\section*{The nonlinear parameter of a high-contrast guide: a wrong attempt and its repair}

The nonlinear parameter $\gamma$ is the phase shift that a guided wave induces in itself, per unit length and per unit power. The first derivation below is \textbf{wrong}, because it mixes two conventions for the field amplitude. At each prompt, write down your prediction before reading on.

\subsection*{Premises}

We use SI units. The guide is lossless, nonmagnetic and uniform along $z$, with linear index $n(x,y)$. A continuous wave of angular frequency $\omega$ travels in one forward mode, with profiles $\mathbf e,\mathbf h$ and propagation constant $\beta$. With $\theta=\beta z-\omega t$, the real fields are
\begin{equation}
\boldsymbol{\mathcal E}=\mathrm{Re}\,[a(z)\,\mathbf e\,\mathrm e^{i\theta}],\qquad
\boldsymbol{\mathcal H}=\mathrm{Re}\,[a(z)\,\mathbf h\,\mathrm e^{i\theta}].
\label{eq:field}
\end{equation}
The time-averaged Poynting vector, integrated over the cross-section, gives the power
\begin{equation}
P=N|a|^2,\qquad N=\frac12\int\mathrm{Re}\,(\mathbf e\times\mathbf h^*)\cdot\hat{\mathbf z}\,dS.
\label{eq:power}
\end{equation}
The nonlinear polarization is instantaneous,
\begin{equation}
\mathcal P_i=\varepsilon_0\chi^{(3)}_{ijkl}\,\mathcal E_j\mathcal E_k\mathcal E_l,
\label{eq:cubic}
\end{equation}
with repeated indices summed and $\chi^{(3)}$ real and symmetric in all four indices. We work to first order in $\chi^{(3)}$, drop the part at $3\omega$, and write the part at $\omega$ as $\mathrm{Re}\,[\mathbf p\,\mathrm e^{i\theta}]$. The symmetry makes the following overlap real:
\begin{equation}
J=\int\mathbf e^*\cdot\chi^{(3)}{:}\,(\mathbf e\,\mathbf e^*\mathbf e)\,dS
=\int\chi^{(3)}_{ijkl}\,e_i^*e_je_k^*e_l\,dS.
\end{equation}

Let $\mathbf E,\mathbf H$ be the complex fields driven by this polarization, and let $\mathbf E_0=\mathbf e\,\mathrm e^{i\beta z}$, $\mathbf H_0=\mathbf h\,\mathrm e^{i\beta z}$. Maxwell's curl equations give the reciprocity relation
\begin{equation}
\nabla\cdot(\mathbf E\times\mathbf H_0^*+\mathbf E_0^*\times\mathbf H)=i\omega\,\mathbf e^*\cdot\mathbf p.
\end{equation}
Integration over the cross-section removes the transverse divergence, and mode orthogonality reduces the integrated $z$ component of the bracket to $4Na$. Hence
\begin{equation}
\frac{da}{dz}=\frac{i\omega}{4N}\int\mathbf e^*\cdot\mathbf p\,dS\equiv i\gamma Pa.
\label{eq:proj}
\end{equation}
For real $\gamma$ the power is constant, and the nonlinear phase after a length $L$ is $\gamma PL$.

\subsection*{The wrong attempt}

Write the field as an amplitude plus its complex conjugate,
\begin{equation}
\boldsymbol{\mathcal E}=a\,\mathbf e\,\mathrm e^{i\theta}+\text{c.c.}\qquad\text{(wrong attempt)},
\label{eq:bad}
\end{equation}
and insert it in Eq.~\eqref{eq:cubic}.

\medskip\noindent\textbf{Predict.} How many of the eight products vary as $\mathrm e^{i\theta}$?

\medskip\noindent Three do, since the conjugate can stand in any of three positions, and the symmetry of $\chi^{(3)}$ makes them equal. Taking their sum as the polarization amplitude gives
\begin{equation}
\mathbf p_{\mathrm w}=3\varepsilon_0|a|^2a\,\chi^{(3)}{:}\,(\mathbf e\,\mathbf e^*\mathbf e)\qquad\text{(wrong)}.
\label{eq:badp}
\end{equation}
Equation~\eqref{eq:proj}, with $|a|^2=P/N$, then yields
\begin{equation}
\gamma_{\mathrm w}=\frac{3\omega\varepsilon_0J}{4N^2}\qquad\text{(wrong)}.
\label{eq:badg}
\end{equation}
This expression has the right unit, $\mathrm{W^{-1}m^{-1}}$, and is unchanged when $\mathbf e$ and $\mathbf h$ are rescaled together. Neither check tests its numerical factor.

\subsection*{The symptom}

\noindent\textbf{Predict.} Which limit can be solved with real fields, so that no convention for complex amplitudes enters?

\medskip\noindent Take a linearly polarized plane wave $\mathcal E=E_{\mathrm m}\cos\theta$ in an isotropic medium, with $\chi=\chi^{(3)}_{xxxx}$. The identity
\begin{equation}
\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta
\end{equation}
shows that $n^2$ changes by $3\chi E_{\mathrm m}^2/4$, so $\delta n=3\chi E_{\mathrm m}^2/(8n)$. The intensity is $I=n\varepsilon_0cE_{\mathrm m}^2/2$. Therefore $\delta n=n_2I$, with the Kerr coefficient
\begin{equation}
n_2=\frac{3\chi}{4n^2\varepsilon_0c}.
\label{eq:n2}
\end{equation}

Now take the limit of weak guidance: $\mathbf e$ is transverse and linearly polarized, $\mathbf h=n\varepsilon_0c\,\hat{\mathbf z}\times\mathbf e$, and $n$ and $\chi$ are treated as uniform over the mode. Scalar perturbation theory shifts $\beta$ by $\omega/c$ times the average of $n_2I$ weighted with $|\mathbf e|^2$. This requires
\begin{equation}
\gamma=\frac{\omega n_2}{cA_{\mathrm{eff}}},\qquad
A_{\mathrm{eff}}=\frac{\left(\int|\mathbf e|^2dS\right)^2}{\int|\mathbf e|^4dS}.
\label{eq:weak}
\end{equation}
In the same limit $N=\tfrac12n\varepsilon_0c\int|\mathbf e|^2dS$ and $J=\chi\int|\mathbf e|^4dS$, so the attempt gives
\begin{equation}
\gamma_{\mathrm w}=\frac{3\omega\chi}{n^2\varepsilon_0c^2A_{\mathrm{eff}}}=4\,\frac{\omega n_2}{cA_{\mathrm{eff}}}.
\label{eq:symptom}
\end{equation}
The factor 4 survives where the index contrast and the longitudinal field vanish, so neither can be its cause.

\subsection*{The faulty line}

\noindent\textbf{Predict.} Which line first contradicts the premises, and why is the error 4 rather than 8?

\medskip\noindent The faulty line is Eq.~\eqref{eq:bad}. Its field is twice that of Eq.~\eqref{eq:field} and carries the power $4N|a|^2$, yet the attempt kept $P=N|a|^2$. Doubling the field multiplies its cube by 8. Equation~\eqref{eq:badp} then identifies the coefficient of $\mathrm e^{i\theta}$ with $\mathbf p$, whereas by our definition that coefficient is $\mathbf p/2$. The net factor is $8/2=4$.

\subsection*{The mended derivation}

Keep the half in both the field and the polarization:
\begin{equation}
\boldsymbol{\mathcal E}=\tfrac12a\,\mathbf e\,\mathrm e^{i\theta}+\text{c.c.},\qquad
\tfrac12\mathbf p=\tfrac38\varepsilon_0|a|^2a\,\chi^{(3)}{:}\,(\mathbf e\,\mathbf e^*\mathbf e).
\end{equation}
The coefficient in $\mathbf p$ is now $3/4$, as in the expansion of $\cos^3\theta$. Equation~\eqref{eq:proj} gives
\begin{equation}
\boxed{\;\gamma=\frac{3\omega\varepsilon_0}{16N^2}\int\mathbf e^*\cdot\chi^{(3)}{:}\,(\mathbf e\,\mathbf e^*\mathbf e)\,dS\;}
\label{eq:good}
\end{equation}
This is one quarter of Eq.~\eqref{eq:badg}, so by Eq.~\eqref{eq:symptom} it reduces to Eq.~\eqref{eq:weak} for weak guidance. Its derivation placed no restriction on the index contrast.

\medskip\noindent\textbf{Predict.} Would another amplitude convention, used throughout, change Eq.~\eqref{eq:good}?

\medskip\noindent It would not. Write every real field, including the polarization, as $s$ times the sum of its complex form and the conjugate, and keep the integrals defining $N$ and $J$. The linear projection in Eq.~\eqref{eq:proj} is unchanged. The coefficient in $\mathbf p$ becomes $3s^2$ and the power becomes $4s^2N|a|^2$, so $s$ cancels from $\gamma$. Using $s_1$ in the polarization but $s_2$ in the power gives instead
\begin{equation}
\gamma_{\mathrm{mixed}}=(s_1/s_2)^2\,\gamma.
\end{equation}
The attempt had $s_1=1$ and $s_2=1/2$. Mixing root-mean-square amplitudes, $s_1=1/\sqrt2$, with $s_2=1/2$ gives a factor 2.

\subsection*{The size of the error in a silicon nitride strip}

Take a strip of width $w=1600$~nm along $x$ and height $d=800$~nm along $y$, centred on the axis, at the vacuum wavelength $2\pi/k_0=1550$~nm. We model it with an assumed core index $n_{\mathrm{co}}=2.0$, an assumed index $n_{\mathrm{cl}}=1.45$ for a linear cladding on all sides, and an assumed core Kerr coefficient $n_2=0.25$~nm$^2$/W. Equation~\eqref{eq:n2} gives $\chi=0.00354$~nm$^2$/V$^2$. For an isotropic core, $\chi^{(3)}_{ijkl}=\chi(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/3$, so
\begin{equation}
J=\frac{\chi}{3}\int_{\mathrm{core}}\left(2|\mathbf e|^4+|\mathbf e\cdot\mathbf e|^2\right)dS.
\label{eq:iso}
\end{equation}

In place of the true mode we adopt a separable trial field with $h_x=0$ and $h_y\propto X(x)Y(y)$. Here $X=\cos k_xx$ for $|x|<w/2$ and $Y=\cos k_yy$ for $|y|<d/2$, joined continuously to exponential tails with decay rates $q_x$ and $q_y$. We choose the lowest roots of the slab conditions
\begin{equation}
\begin{gathered}
q_x=\frac{n_{\mathrm{cl}}^2}{n_{\mathrm{co}}^2}\,k_x\tan\frac{k_xw}{2},\qquad q_y=k_y\tan\frac{k_yd}{2},\\
k_x^2+q_x^2=k_y^2+q_y^2=k_0^2(n_{\mathrm{co}}^2-n_{\mathrm{cl}}^2),
\end{gathered}
\end{equation}
and set $\beta^2=k_0^2n_{\mathrm{co}}^2-k_x^2-k_y^2$. This gives $k_x/k_0=0.431$, $k_y/k_0=0.660$ and $\beta/k_0=1.838$. Zero magnetic divergence fixes $h_z=(i/\beta)\,\partial_yh_y$, and Amp\`ere's law supplies all three electric components:
\begin{equation}
\mathbf e=\frac{1}{\omega\varepsilon_0n^2\beta}
\left(\beta^2h_y-\partial_y^2h_y,\;\;\partial_x\partial_yh_y,\;\;i\beta\,\partial_xh_y\right).
\end{equation}
Scaled so that Eq.~\eqref{eq:power} gives $N=1$~W, this field has $e_x=26.8$~V/$\mu$m at the centre, and Eq.~\eqref{eq:iso} gives $J=540$~(mV)$^2$.

\medskip\noindent\textbf{Predict.} For a length $L=0.5$~m, does the wrong formula overestimate or underestimate the power needed for a nonlinear phase of $\pi$?

\medskip\noindent It underestimates it, because that power is $\pi/(\gamma L)$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Wrong, Eq.~\eqref{eq:badg} & Mended, Eq.~\eqref{eq:good}\\
\hline
Nonlinear parameter (W$^{-1}$m$^{-1}$) & 4.36 & 1.09\\
Phase at $P=1$ W (rad) & 2.18 & 0.544\\
Power for a phase of $\pi$ (W) & 1.44 & 5.77\\
\hline
\end{tabular}
\end{center}

These values belong to the assumed parameters and the trial field, for which the attempt overstates $\gamma$ by 3.27~W$^{-1}$m$^{-1}$. The ratio $\gamma_{\mathrm w}/\gamma=4$ contains neither $J$ nor $N$ and is therefore independent of the model. A strip driven at the power that the wrong formula prescribes for a phase of $\pi$ acquires a phase of $\pi/4$.

Both curves fall as the strip widens, but the wrong $\gamma_{\mathrm w}$ stays 4 times the mended $\gamma$ at every width. The trial field is recomputed for each $w$, with the height $d=800$ nm, the wavelength 1550 nm and the assumed material parameters held fixed. The vertical line marks the strip of the table, where the curves pass through 4.36 and 1.09 W$^{-1}$m$^{-1}$.

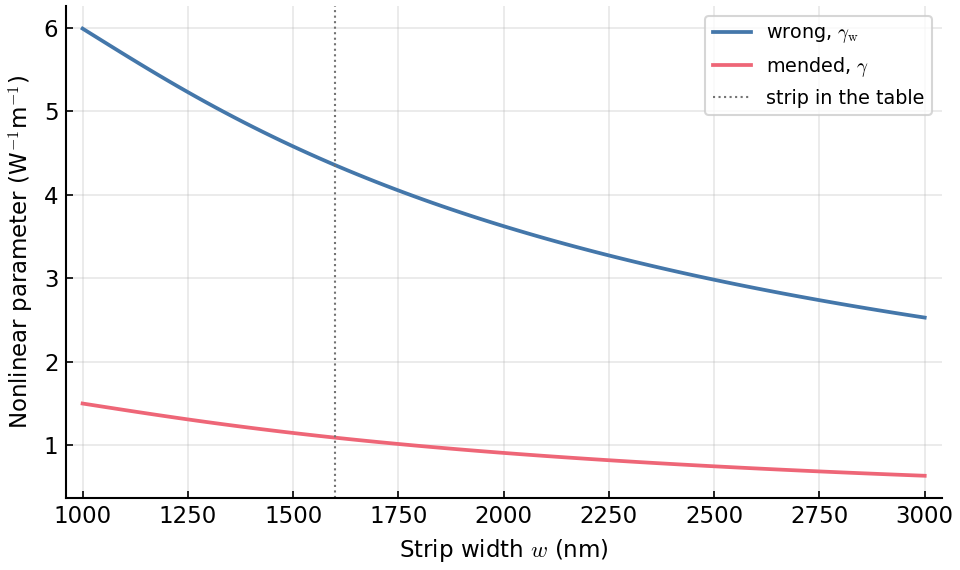

